Student: I can see that free carriers weaken the attraction between an electron and a hole. But the screened force is still attractive at every distance. Why should there be a density at which the exciton ceases to exist, and how can we say anything about it without solving the Schrödinger equation?

Lecturer: We need the sign of the lowest energy, and inequalities can settle a sign. I will show that the pair is bound whenever the screening length exceeds the radius a of the unscreened exciton, and that the critical density of free pairs is therefore at least εkT/(2q²a²). On the way I will show that this critical density is finite.

We use SI units. The elementary charge q is positive, k is Boltzmann's constant, T is the temperature, and ε is the absolute permittivity, that is, the relative permittivity times ε₀. There are four premises.

Premise 1. Electrons and holes move in three dimensions in isotropic parabolic bands, with masses mₑ and mₕ, in a uniform medium of constant permittivity ε.

Premise 2. The medium contains free electrons and free holes, each of density n, which obey Boltzmann statistics at temperature T. We call n the free-pair density. These carriers do all the screening, and bound pairs are not counted in n.

Premise 3. The free carriers respond to an electrostatic potential statically, locally and to first order in that potential.

Premise 4. The free carriers act on the pair under study through the resulting screened potential and in no other way. The pair obeys a two-body Schrödinger equation with no collision term and no exclusion of occupied band states.

Student: Start with the screening, then. I want to see where the factor 2 in your denominator comes from.

Lecturer: Put a point charge Q at the origin and let φ be the total potential, zero at infinity. A hole has potential energy qφ and an electron has −qφ. By Premise 2 the local densities are n exp(−qφ/kT) for holes and n exp(qφ/kT) for electrons. The induced charge density is

qn[exp(−qφ/kT) − exp(qφ/kT)] = −2qn sinh(qφ/kT).

By Premise 3 we keep the first-order term, −2nq²φ/kT. That is your factor 2. A positive potential repels holes and attracts electrons, and the two changes add equal amounts of negative charge. Poisson's equation becomes

∇²φ − κ²φ = −(Q/ε) δ³(r), with κ² = 2nq²/(εkT). (1)

The Debye screening length is λ = 1/κ. For a spherically symmetric function, ∇²φ = (1/r) d²(rφ)/dr². Away from the origin, rφ is thus a combination of exp(−κr) and exp(κr). The condition at infinity removes the growing term, and Gauss's law on a vanishingly small sphere around Q fixes the coefficient of the other:

φ(r) = Q exp(−κr)/(4πεr). (2)

Student: That potential diverges at the origin. You cannot tell me that qφ is small compared with kT there.

Lecturer: I do not, and that is why the linear response is listed as a premise. It defines the Debye model, and what we prove is a theorem about that model. From (2) onward we make no further expansion.

Take the hole as the source, Q = q, and multiply by the electron's charge −q to obtain the interaction energy. It depends on the separation r alone, so the centre of mass moves freely and separates off. With the reduced mass μ = mₑmₕ/(mₑ + mₕ), the relative motion has the Hamiltonian

H = −(ħ²/2μ)∇² − q² exp(−κr)/(4πεr). (3)

Student: You have left something out. Each carrier also attracts its own screening cloud. That lowers its energy, so it ought to enter the question of binding.

Lecturer: Let us compute it. Subtract the bare potential Q/(4πεr) from (2) and let r tend to zero. What remains, −Qκ/(4πε), is the potential of the cloud at the position of the charge. In a linear medium this potential grows in proportion to the charge as we build the charge up, so the work done is half the product of charge and potential, −Q²κ/(8πε). Electron and hole together contribute −q²κ/(4πε).

This term does not depend on r. It lowers the energy of a bound pair and that of a widely separated pair by the same amount, and it cancels in their difference. In (3) the zero of energy is the separated pair at rest in the same plasma, so the term has been accounted for.

Student: All right. And what precisely is a? A screened exciton has a different size at every density.

Lecturer: It is the Bohr radius of the unscreened problem, a constant of the medium. Define it together with the exciton Rydberg energy R:

a = 4πεħ²/(μq²), R = ħ²/(2μa²) = q²/(8πεa). (4)

At κ = 0, (3) is the hydrogen problem, with ground state proportional to exp(−r/a) and energy −R. Now measure lengths in units of a and energies in units of R. With ρ = r/a, and with ∇ now acting on ρ, the operator h = H/R is

h = −∇² − 2 exp(−sρ)/ρ, with s = κa = a/λ. (5)

The coefficient 2 follows from q²/(4πεa) = 2R. Density, temperature, mass and permittivity have all gone into the single number s.

Student: Then tell me what "the exciton exists" means for this operator.

Lecturer: The potential in (5) is no more singular than the Coulomb potential and vanishes at infinity. Under these conditions Weyl's theorem says that the continuum begins at zero and that any spectrum below zero consists of discrete eigenvalues with normalisable eigenfunctions. We call the pair bound if h has a negative eigenvalue. The Mott density n* is the least upper bound of the free-pair densities at which the pair is bound, at fixed T.

Our tool is the Rayleigh–Ritz principle. Let w₀ be the bottom of the spectrum of h. For a normalised state ψ of finite kinetic energy, the expectation value ⟨h⟩ is an average over the spectrum with nonnegative weights, so

w₀ ≤ ⟨h⟩. (6)

If we find a single state with ⟨h⟩ < 0, then w₀ is negative, and it is an eigenvalue. The binding energy B = −Rw₀ is then at least −R⟨h⟩.

Student: Even if the state looks nothing like the true eigenfunction?

Lecturer: Even then, because (6) makes no demand on resemblance. A poor choice may fail to reveal a bound state, but it cannot produce a negative value where no bound state exists. Take the hydrogenic form with an adjustable radius a/x, where x > 0:

ψ(ρ) = (x³/π)^(1/2) exp(−xρ). (7)

We need two integrals, both over ρ from 0 to ∞ and for c > 0: ∫ρ exp(−cρ) dρ = 1/c² and ∫ρ² exp(−cρ) dρ = 2/c³. The volume element is 4πρ² dρ, so the norm is

4x³ ∫ρ² exp(−2xρ) dρ = 4x³ · 2/(2x)³ = 1.

After an integration by parts the kinetic energy is the volume integral of |∇ψ|². Since dψ/dρ = −xψ, it equals x² times the norm, that is, x². The potential energy is

−8x³ ∫ρ exp[−(2x + s)ρ] dρ = −8x³/(2x + s)².

Adding the two, and writing w(x, s) for ⟨h⟩ in this state, we have

w(x, s) = x² − 8x³/(2x + s)². (8)

At s = 0 this is x² − 2x, whose minimum is −1 at x = 1. That reproduces the unscreened radius a and energy −R.

Student: Then I will put in x = 1, since a is the exciton radius. I get 1 − 8/(2 + s)², which is negative for s < 2√2 − 2, or about 0.828. You promised binding all the way to s = 1.

Lecturer: Your statement is correct, but you have not used the freedom in x. A more extended state gives up some attraction and saves kinetic energy, and we should let (8) decide the balance. Put it over a common denominator:

w = x² [(2x + s)² − 8x]/(2x + s)².

The factor outside the square bracket is positive, so the bracket carries the sign. Complete the square. Since

(2x + s − 2)² = (2x + s)² − 8x − 4s + 4,

we obtain

w(x, s) = [x²/(2x + s)²] · [(2x + s − 2)² − 4(1 − s)]. (9)

Suppose that 0 ≤ s < 1, and choose x = 1 − s/2, which is positive. Then 2x + s = 2, the square in the second bracket vanishes, and

w = −(1 − s)(1 − s/2)² < 0.

By (6) the pair is bound, and its binding energy obeys

B ≥ R(1 − s)(1 − s/2)² for 0 ≤ s < 1. (10)

Since s = a/λ, the condition s < 1 says that the screening length exceeds a. The trial radius a/(1 − s/2) grows from a to 2a as s goes from 0 to 1. By holding it at a you stopped short of s = 1.

Student: But you did not minimise w. You minimised one factor of it. Might the true minimum over x take us further?

Lecturer: Inequality (6) holds for every x, so (10) needs no minimisation of w. As for going further, look at (9) with s ≥ 1. The second bracket is then a square plus a nonnegative number, so w ≥ 0 for every x. No state of the form (7) proves binding beyond s = 1 by a negative expectation value, and our choice already covers every s below 1.

Student: So the exciton disappears at s = 1.

Lecturer: That does not follow. A nonnegative upper bound on w₀ leaves its sign open. In fact we can prove that the pair is still bound at s = 1. There the state with x = 1/2 has ⟨h⟩ = 0. If h had no negative eigenvalue, this state would reach the bottom of the spectrum, and so it would have to satisfy hψ = 0. Applying (5) to it gives

hψ = [−1/4 + 1/ρ − 2 exp(−ρ)/ρ] ψ.

The bracket tends to −1/4 at large ρ, so hψ is not the zero function. Hence h has a negative eigenvalue at s = 1. The expectation value of h in the corresponding eigenstate is continuous in s, so it stays negative for some range of s above 1.

Student: Then I return to my first objection. Perhaps the pair stays bound for every s. Or perhaps binding is lost and comes back at a higher density, so that no single threshold exists.

Lecturer: Take the second possibility first. At each ρ the potential −2 exp(−sρ)/ρ rises as s increases, and the kinetic term does not change. A state with negative ⟨h⟩ at some s therefore has negative ⟨h⟩ at every smaller s. The values of s that bind form a single interval starting at zero. Call its upper end s*. We have shown that s* > 1.

To show that s* is finite we need an inequality valid for all states. It is enough to treat smooth functions ψ that vanish outside some sphere, since these approximate any state of finite kinetic energy. Along one ray from the origin put u = ρψ, so that u(0) = 0, and let a prime denote the derivative with respect to ρ. The product rule gives

ρ²|ψ′|² = |u′|² − (ρ|ψ|²)′.

The last term integrates to zero from 0 to ∞. The radial kinetic energy per unit solid angle is thus τ = ∫|u′|² dρ, and the angular part of the kinetic energy is nonnegative. Next, u(ρ) is the integral of u′ from 0 to ρ, so the Cauchy–Schwarz inequality gives |u(ρ)|² ≤ ρτ. The magnitude of the attraction per unit solid angle then satisfies

∫[2 exp(−sρ)/ρ] |u|² dρ ≤ 2τ ∫exp(−sρ) dρ = 2τ/s.

Each ray contributes at least (1 − 2/s)τ to ⟨h⟩. For s ≥ 2 this is nonnegative for every ray and every state, so there is no negative eigenvalue. Altogether,

1 < s* ≤ 2. (11)

The attraction has the same sign at every distance, but for s ≥ 2 it cannot pay for the kinetic energy of any localised state.

Student: Now turn that into a density. And explain how a variational principle, which gives upper bounds, ends up giving a lower one.

Lecturer: From (1) and (5),

s² = κ²a² = 2nq²a²/(εkT) = n/n₀, with n₀ = εkT/(2q²a²). (12)

At fixed temperature s increases with n, and n* = n₀s*². Every density below n₀ has s < 1, and there (10) proves that the pair is bound. The density at which binding ends cannot lie among densities at which binding has been proved. Therefore

n* ≥ εkT/(2q²a²). (13)

An upper bound on the energy is a lower bound on the binding energy, and so a lower bound on how much screening the pair can withstand. Under Premises 1 to 4, (13) is our result. The two further arguments that led to (11) sharpen it to n₀ < n* ≤ 4n₀.

Student: I expected the answer to say that excitons overlap, with na³ equal to some fixed number. Why does the temperature appear?

Lecturer: Because the mechanism in our premises is screening by free carriers, and the induced charge in (1) is proportional to n/T. A hotter plasma responds less to a given potential, so more carriers are needed to reach the same κ. Use (4) to replace q² by 8πεaR in (12), and you find

n₀a³ = kT/(16πR). (14)

The product n₀a³ is set by the ratio of thermal energy to unscreened binding energy. Since s* is a pure number fixed by (5), n*a³ is proportional to the same ratio.

Student: Then I distrust Premise 2. You assume Boltzmann statistics and go on to raise the density. If the carriers become degenerate, does the bound collapse?

Lecturer: We can replace that part of Premise 2 by Fermi–Dirac statistics and keep everything else. For either species let g(E) be the density of states and ζ the chemical potential, with energies measured from the band edge into the band. Then

n = ∫g(E) f dE, with f = 1/[exp((E − ζ)/kT) + 1].

Differentiation gives ∂f/∂ζ = f(1 − f)/kT. Since f lies between 0 and 1, the response χ = ∂n/∂ζ obeys

χ = (1/kT) ∫g(E) f(1 − f) dE ≤ n/kT.

By Premise 3, a potential φ shifts the local ζ by qφ for electrons and by −qφ for holes. The induced charge density is −q²(χₑ + χₕ)φ, and (1) keeps its form with

κ² = q²(χₑ + χₕ)/ε ≤ 2nq²/(εkT). (15)

At a given density and temperature, Fermi–Dirac carriers screen no more strongly than Boltzmann carriers. So n < n₀ still implies s < 1, and (13) stands, with Premises 3 and 4 in force as before. The upper limit 4n₀ does not carry over by this argument, since it needs the equality in (1).

Student: Give me numbers, for gallium nitride at room temperature.

Lecturer: Take T = 300 K and two compiled values for wurtzite GaN. The static relative permittivity parallel to the c axis is 10.4 (Ioffe Institute), and the binding energy of the lowest singlet exciton is 20.4 meV (Yang 2013, temperature not stated). We assume an isotropic model in which the first value serves as ε/ε₀ in all directions and the second serves as R at our temperature. The results belong to that model.

Solving (4) for the radius and the reduced mass gives

a = q²/(8πεR) = 3.39 nm,

and μ = ħ²/(2Ra²), which is 0.162 times the free-electron mass. The thermal energy is kT = 25.9 meV.

Student: That is larger than R. Have we not lost the exciton before adding any carriers?

Lecturer: We defined n* by the existence of a bound level. How many pairs occupy that level does not enter, because n counts the free carriers and is our independent variable. The temperature reaches (5) through κ alone.

Take, for instance, n = 1.0 × 10¹⁷ cm⁻³. Equation (1) gives λ = 8.62 nm, so s = 0.394. The trial state with x = 1 − s/2 has a radius of 4.23 nm, and (10) guarantees a level bound by at least 7.98 meV.

Now raise the density until λ has fallen to a. By (14) this happens at n₀a³ = 0.0252, and (12) gives

n₀ = εkT/(2q²a²) = 6.45 × 10¹⁷ cm⁻³.

Student: And how near to degeneracy is that? You have not chosen the two masses.

Lecturer: Each of them exceeds μ. The effective density of states of each band, with spin included, therefore exceeds 2(μkT/(2πħ²))^(3/2) = 1.64 × 10¹⁸ cm⁻³. At n₀ the ratio of carrier density to effective density of states is below 0.394 in both bands, and by (15) the lower bound holds with Fermi–Dirac statistics as well.

With Boltzmann screening the threshold can be no higher than 4n₀ = 2.58 × 10¹⁸ cm⁻³. With either statistics, the model of GaN at 300 K keeps a bound exciton at every free-pair density below n₀, and its Mott density is at least 6.45 × 10¹⁷ cm⁻³.

The plot below shows −R⟨h⟩ for three trial states against the free-pair density, in this model at 300 K with Boltzmann screening; a positive value proves binding and is a lower bound on B. Your choice x = 1 proves binding only up to 4.43 × 10¹⁷ cm⁻³, whereas the growing radius behind (10) takes us all the way to n₀. The best linear combination of eight states of the form (7), with x doubling from 1/32 to 4, keeps the value positive somewhat beyond n₀, in agreement with s* > 1.

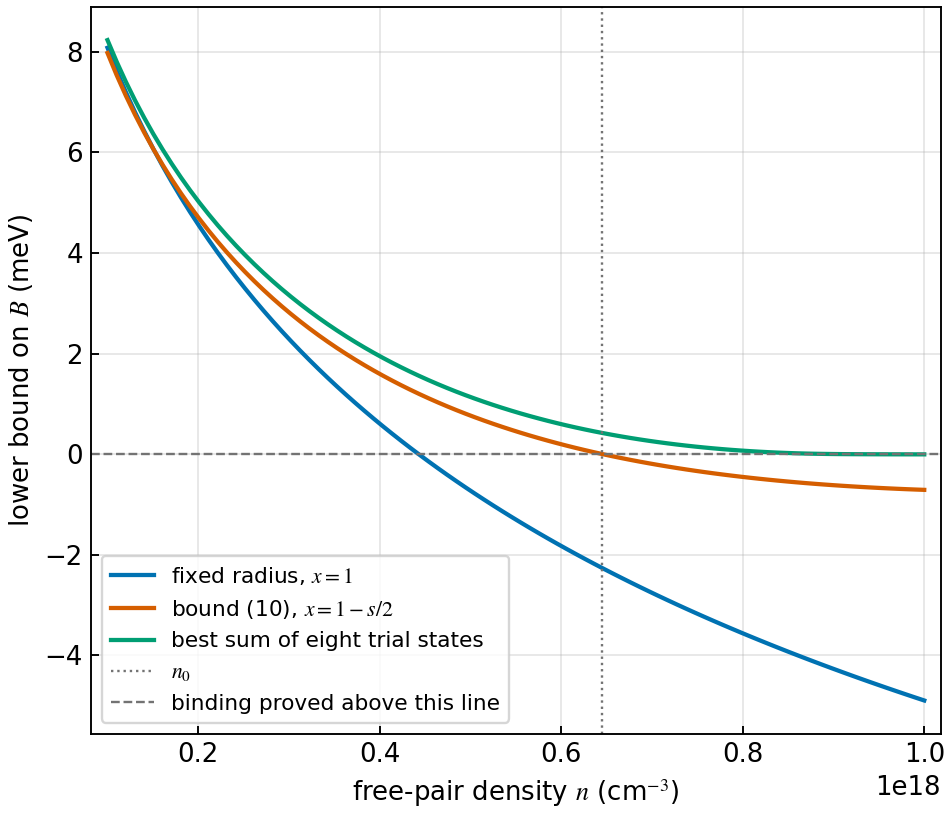

